\section*{Problem}

A drift region is a stack of alternating n-type $\beta$-Ga$_2$O$_3$ pillars and p-type Cu$_2$O pillars. The pillars repeat along $x$ and carry a uniform vertical field $E_y$ along their length. Their charges balance. Find the largest dopant dose per pillar for which the field stays within the critical field of each material.

\begin{enumerate}
\item[(a)] Derive the limit from Gauss's law. \hfill [6 marks]
\item[(b)] Derive it again from a Fourier series of the charge. \hfill [8 marks]
\item[(c)] State what each route assumes. \hfill [4 marks]
\item[(d)] Evaluate the limit for a model with given and assumed fields. \hfill [4 marks]
\end{enumerate}

\section*{Conventions and premises}

The index $i$ is n for Ga$_2$O$_3$ and p for Cu$_2$O. The full pillar widths are $w_n$ and $w_p$, and the period is $L=w_n+w_p$. The uniform densities of ionized donors and acceptors are $N_D$ and $N_A$. The elementary charge $q$ is positive. The dose is the dopant number per unit area, counted across one full pillar:
\begin{equation}
D=N_D w_n=N_A w_p .
\label{dose}
\end{equation}
The second equality is the charge balance.

The stack is periodic along $x$ and unbounded along $y$ and $z$. All pillars are fully depleted, so the charge density is
\begin{equation}
\rho(x)=
\begin{cases}
+qN_D & \text{in Ga}_2\text{O}_3,\\
-qN_A & \text{in Cu}_2\text{O}.
\end{cases}
\label{rho}
\end{equation}
The interfaces are planes normal to $x$ and hold no sheet charge. The origin $x=0$ is the midplane of an n pillar. The interface to its right is then at $x=w_n/2$, and the midplane of the next p pillar is at $x=L/2$.

The field does not depend on $y$ or $z$, and $E_z=0$. Since a static field has no curl,
\begin{equation}
\frac{\partial E_y}{\partial x}=\frac{\partial E_x}{\partial y}=0 .
\label{curl}
\end{equation}
The tangential field is also continuous at an interface. Hence both materials carry the same vertical field $E_y$, taken as non-negative.

The $x$ axis lies along $a^*$ of the Ga$_2$O$_3$ crystal and the $y$ axis along its twofold axis $b$. The twofold symmetry removes the permittivity element that couples $x$ to $y$. The element that couples $x$ to $z$ multiplies $E_z=0$. Cu$_2$O is cubic, so its permittivity is isotropic. In both materials the lateral displacement, written $g$ to keep it apart from the dose, is therefore
\begin{equation}
g(x)=\varepsilon_i E_x(x),
\label{g}
\end{equation}
where $\varepsilon_i$ is the absolute static permittivity along $x$.

A material is within its limit when the magnitude of the field nowhere exceeds its critical field $E_{c,i}$:
\begin{equation}
E_x^2+E_y^2\le E_{c,i}^2 \quad\text{at every point of material } i .
\label{criterion}
\end{equation}
The vertical field satisfies $0\le E_y\le E_{c,i}$ for both materials.

\section*{(a) First derivation: Gauss's law and mirror symmetry}

\textbf{Step 1: the field-free midplanes.} The charge density and the permittivity $\varepsilon_i$ are even about the midplane of every pillar. The applied bias is vertical and favours neither lateral direction. The lateral field therefore has the mirror symmetry of the stack: reflection in a midplane reverses $E_x$. At the midplane itself $E_x$ equals its own negative, so
\begin{equation}
g(0)=0,\qquad g(L/2)=0 .
\label{mid}
\end{equation}

\textbf{Step 2: the n pillar.} Apply Gauss's law to a box of cross-section $A$ with one face at $x=0$ and the other at $x\le w_n/2$. The fluxes through opposite side faces cancel, because the displacement does not depend on $y$ or $z$. The face at $x=0$ carries no flux by (\ref{mid}). The remaining face gives $g(x)A=qN_D x A$, or
\begin{equation}
g(x)=qN_D x,\qquad 0\le x\le \frac{w_n}{2}.
\label{gn}
\end{equation}

\textbf{Step 3: the p pillar.} Now let the box reach from $x\ge w_n/2$ to the midplane $x=L/2$, where the flux vanishes. The outward flux through the left face is $-g(x)A$, and the enclosed charge is $-qN_A(L/2-x)A$. Therefore
\begin{equation}
g(x)=qN_A\left(\frac{L}{2}-x\right),\qquad \frac{w_n}{2}\le x\le\frac{L}{2}.
\label{gp}
\end{equation}

\textbf{Step 4: the interface.} At $x=w_n/2$ the two expressions give $qN_Dw_n/2$ and $qN_Aw_p/2$. By (\ref{dose}) both are equal to
\begin{equation}
g_{\max}=\frac{qD}{2}.
\label{gmax}
\end{equation}
The lateral displacement is thus continuous, as an interface without sheet charge requires. The factor $1/2$ arises because each pillar shares its flux equally between its two interfaces.

Between $x=0$ and the interface $g$ rises, and from there to $x=L/2$ it falls. Mirror symmetry carries this over to the other half of each pillar with the sign reversed. Hence $|g|$ is largest at the interfaces, in both materials.

\textbf{Step 5: the two lateral fields.} The displacement is common to the two sides of the interface, but the field is not:
\begin{equation}
E_{x,i}^{\max}=\frac{qD}{2\varepsilon_i},\qquad
\frac{E_{x,p}^{\max}}{E_{x,n}^{\max}}=\frac{\varepsilon_n}{\varepsilon_p}.
\label{exmax}
\end{equation}
The material with the lower permittivity has the higher lateral field.

\textbf{Step 6: the limit.} Since $E_y$ is uniform, the total field in material $i$ is largest where $|E_x|$ is largest. Criterion (\ref{criterion}) becomes
\begin{equation}
E_y^2+\left(\frac{qD}{2\varepsilon_i}\right)^2\le E_{c,i}^2
\quad\Longleftrightarrow\quad
D\le\frac{2\varepsilon_i}{q}\sqrt{E_{c,i}^2-E_y^2}.
\label{single}
\end{equation}
Both materials must meet this condition, so the smaller bound decides:
\begin{equation}
\boxed{\,D\le\frac{2}{q}\,\min_{i=n,p}\left[\varepsilon_i\sqrt{E_{c,i}^2-E_y^2}\,\right]\,}
\label{result}
\end{equation}
Every step in (\ref{single}) is an equivalence. The condition is therefore both necessary and sufficient under the stated premises.

\section*{(b) Second derivation: Fourier series and zero lateral voltage}

This route sets no value of the field at a midplane. It expands the charge in harmonics and fixes the remaining constant by the lateral voltage.

\textbf{Step 1: harmonics of the charge.} Let $f=w_n/L$ and $k_m=2\pi m/L$. The charge density is even about $x=0$, and its mean vanishes by (\ref{dose}). Hence
\begin{equation}
\rho(x)=\sum_{m=1}^{\infty}\rho_m\cos k_mx,\qquad
\rho_m=\frac{2}{L}\int_{-L/2}^{L/2}\rho(x)\cos k_mx\,\mathrm{d}x .
\label{series}
\end{equation}
The cosine integrates to zero over a full period. Its integral over the p pillar is thus minus its integral over the n pillar, which is
\begin{equation}
\int_{-w_n/2}^{w_n/2}\cos k_mx\,\mathrm{d}x=\frac{L}{\pi m}\sin(\pi m f).
\label{cosint}
\end{equation}
The acceptor charge is negative, so the two contributions add:
\begin{equation}
\rho_m=\frac{2q(N_D+N_A)}{\pi m}\sin(\pi m f).
\label{rhom}
\end{equation}

\textbf{Step 2: the displacement.} Gauss's law in differential form is $\mathrm{d}g/\mathrm{d}x=\rho$. Term-by-term integration, which is permitted for the Fourier series of a piecewise continuous function, gives
\begin{equation}
g(x)=g_0+\sum_{m=1}^{\infty}\frac{\rho_m}{k_m}\sin k_mx .
\label{gseries}
\end{equation}

\textbf{Step 3: the constant.} With no lateral bias, the integral of $E_x=g/\varepsilon_i$ over one period is zero. The sines are odd about $x=0$ and the permittivity is even, so the sum contributes nothing to this integral. What remains is
\begin{equation}
g_0\left(\frac{w_n}{\varepsilon_n}+\frac{w_p}{\varepsilon_p}\right)=0
\quad\Longrightarrow\quad g_0=0 .
\label{g0}
\end{equation}

\textbf{Step 4: the sum.} Put $s=2x/L$, which runs from 0 to 1 between the two midplanes. Then
\begin{equation}
g=\frac{qL(N_D+N_A)}{\pi^2}\,S(s),\qquad
S(s)=\sum_{m=1}^{\infty}\frac{\sin(\pi mf)\sin(\pi ms)}{m^2}.
\label{S}
\end{equation}
The product of sines is half the difference of two cosines. Their sums follow from the Fourier series
\begin{equation}
\sum_{m=1}^{\infty}\frac{\cos m\theta}{m^2}
=\frac{\pi^2}{6}-\frac{\pi\theta}{2}+\frac{\theta^2}{4},
\qquad 0\le\theta\le2\pi .
\label{quadratic}
\end{equation}
For $s\le f$, take $\theta=\pi(f-s)$ in the first sum and $\theta=\pi(f+s)$ in the second. Half their difference is
\begin{equation}
S=\frac12\left[\pi^2s-\pi^2fs\right]=\frac{\pi^2}{2}\,s(1-f).
\label{Sleft}
\end{equation}
The sum is symmetric in $s$ and $f$. For $s\ge f$ the two therefore change places, and $S=(\pi^2/2)f(1-s)$.

\textbf{Step 5: the dose.} From $w_n=fL$, $w_p=(1-f)L$ and (\ref{dose}),
\begin{equation}
N_D+N_A=\frac{D}{L}\left(\frac1f+\frac1{1-f}\right)=\frac{D}{Lf(1-f)} .
\label{sumN}
\end{equation}
Inserted in (\ref{S}), this gives the whole profile:
\begin{equation}
g=\frac{qD}{2}\times
\begin{cases}
s/f, & 0\le s\le f,\\
(1-s)/(1-f), & f\le s\le1 .
\end{cases}
\label{profile}
\end{equation}
The profile peaks at $s=f$, which is the interface, with the value $qD/2$. The widths have dropped out of the peak. Since the series is odd in $x$, the opposite interface has $g=-qD/2$.

\textbf{Step 6: the limit as a chord.} Draw the field vectors of material $i$ in the plane of $E_x$ and $E_y$. By (\ref{profile}) they fill a straight segment at constant height $E_y$, with
\begin{equation}
-\frac{qD}{2\varepsilon_i}\le E_x\le\frac{qD}{2\varepsilon_i}.
\label{segment}
\end{equation}
Criterion (\ref{criterion}) confines them to a disc of radius $E_{c,i}$ about the origin. At height $E_y$ the disc has a chord of half-length $\sqrt{E_{c,i}^2-E_y^2}$. The segment fits into the chord if and only if
\begin{equation}
\frac{qD}{2\varepsilon_i}\le\sqrt{E_{c,i}^2-E_y^2}.
\label{chord}
\end{equation}
Solving for $D$ and requiring the condition in both materials gives (\ref{result}) again.

\section*{(c) What each route assumes}

\textbf{Both routes} assume full depletion, charge balance, interfaces without sheet charge, fields independent of $y$ and $z$, linear permittivities, and the local criterion (\ref{criterion}).

\textbf{The first route} assumes that the lateral field has the mirror symmetry of the stack. It does not need uniform doping. Let $N_D(x)$ be non-negative and even about the midplane, with dose $D$. The box then encloses
\begin{equation}
g\!\left(\frac{w_n}{2}\right)=q\int_0^{w_n/2}N_D(x)\,\mathrm{d}x=\frac{qD}{2},
\label{nonuniform}
\end{equation}
and $g$ still does not decrease towards the interface. The same holds for the acceptors, so (\ref{result}) stands.

\textbf{The second route} assumes uniform doping in each pillar, periodicity, and zero lateral voltage over a period. It does not presuppose a field-free midplane: (\ref{profile}) yields one.

\textbf{The link between them} is the constant $g_0$. A lateral voltage $V_x=\int E_x\,\mathrm{d}x$ per period would give
\begin{equation}
g_0=\frac{V_x}{w_n/\varepsilon_n+w_p/\varepsilon_p}.
\label{bias}
\end{equation}
This constant shifts the whole profile and breaks the mirror symmetry. The largest $|g|$ becomes $qD/2+|g_0|$, reached at one of the two interfaces of each pillar. The bound on $D$ then falls by $2|g_0|/q$. Mirror symmetry in the first route and zero lateral voltage in the second thus both select $g_0=0$.

\section*{(d) Numerical evaluation}

\textbf{Data.} The compiled static relative permittivities are 10.2 for Ga$_2$O$_3$ along $a^*$ (Gopalan 2020) and 7.5 for Cu$_2$O (Kavoulakis 1997). The critical fields are assumed model parameters: 0.6 V/nm for the n pillars and 0.15 V/nm for the p pillars. The given vertical field is 0.1 V/nm. The dose bounds below are results of this model.

\textbf{The two bounds.} Equation (\ref{single}) gives
\begin{center}
\begin{tabular}{lcc}
Pillar & Assumed $E_{c,i}$ (V/nm) & Bound on $D$ (nm$^{-2}$)\\
\hline
n, Ga$_2$O$_3$ & 0.6 & 0.667\\
p, Cu$_2$O & 0.15 & 0.0927
\end{tabular}
\end{center}
The smaller bound belongs to Cu$_2$O. The dose limit is therefore 0.0927 nm$^{-2}$, for donors in an n pillar and for acceptors in a p pillar alike.

\textbf{Fields at the limit.} On the Cu$_2$O side of the interface the lateral field is 0.112 V/nm. With the vertical field it adds in quadrature to the assumed critical field. On the Ga$_2$O$_3$ side the lateral field is 0.0822 V/nm and the total field 0.129 V/nm, which is below the critical field assumed there. The ratio of the lateral fields is $\varepsilon_n/\varepsilon_p=$ 1.36.

\textbf{Which material decides at other vertical fields.} In this model Cu$_2$O has both the lower permittivity and the lower critical field. Both factors in $\varepsilon_i\sqrt{E_{c,i}^2-E_y^2}$ are then smaller for Cu$_2$O when $0\le E_y<E_{c,p}$. Cu$_2$O sets the limit throughout that range.

\textbf{Inverse use.} For a chosen dose, (\ref{single}) solved for the vertical field reads
\begin{equation}
E_y\le\min_{i=n,p}\sqrt{E_{c,i}^2-\left(\frac{qD}{2\varepsilon_i}\right)^2},
\label{inverse}
\end{equation}
provided that $qD/(2\varepsilon_i)\le E_{c,i}$ in both materials. A given dose of 0.05 nm$^{-2}$ allows a vertical field of up to 0.137 V/nm, again set by Cu$_2$O.

The dose limit falls slowly at small vertical fields and ever more steeply towards zero as $E_y$ approaches the critical field of Cu$_2$O. The curve shows the Cu$_2$O bound from (\ref{single}), which decides throughout this range, with the relative permittivity fixed at 7.5 and the assumed critical field at 0.15 V/nm. It meets the vertical line of the given field at a dose of 0.0927 nm$^{-2}$, and the horizontal line of the given dose at a vertical field of 0.137 V/nm.

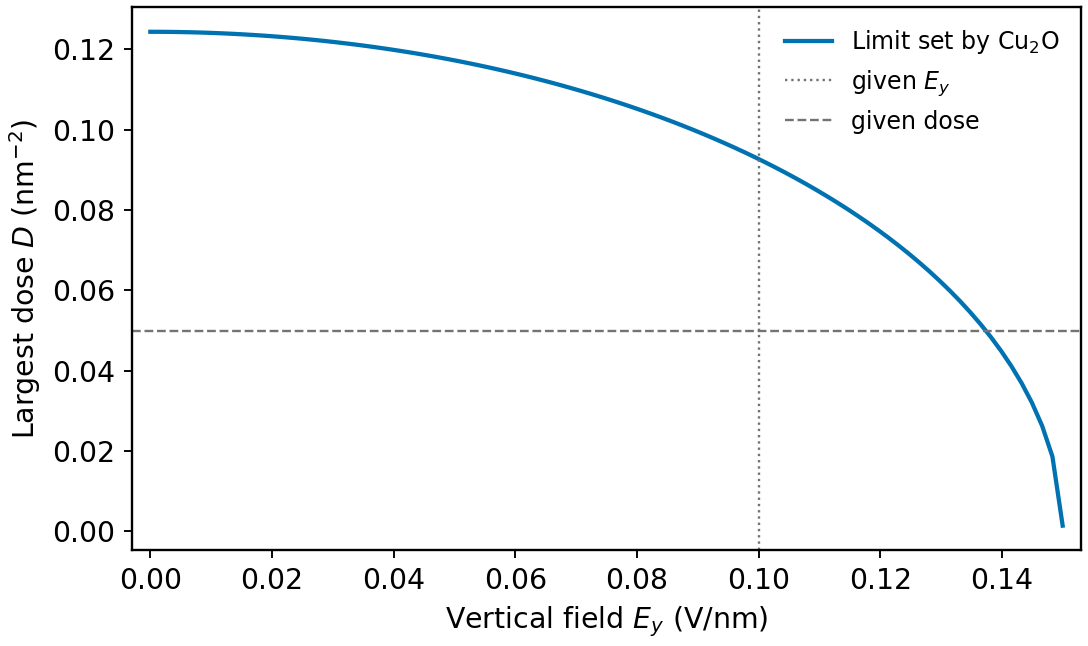

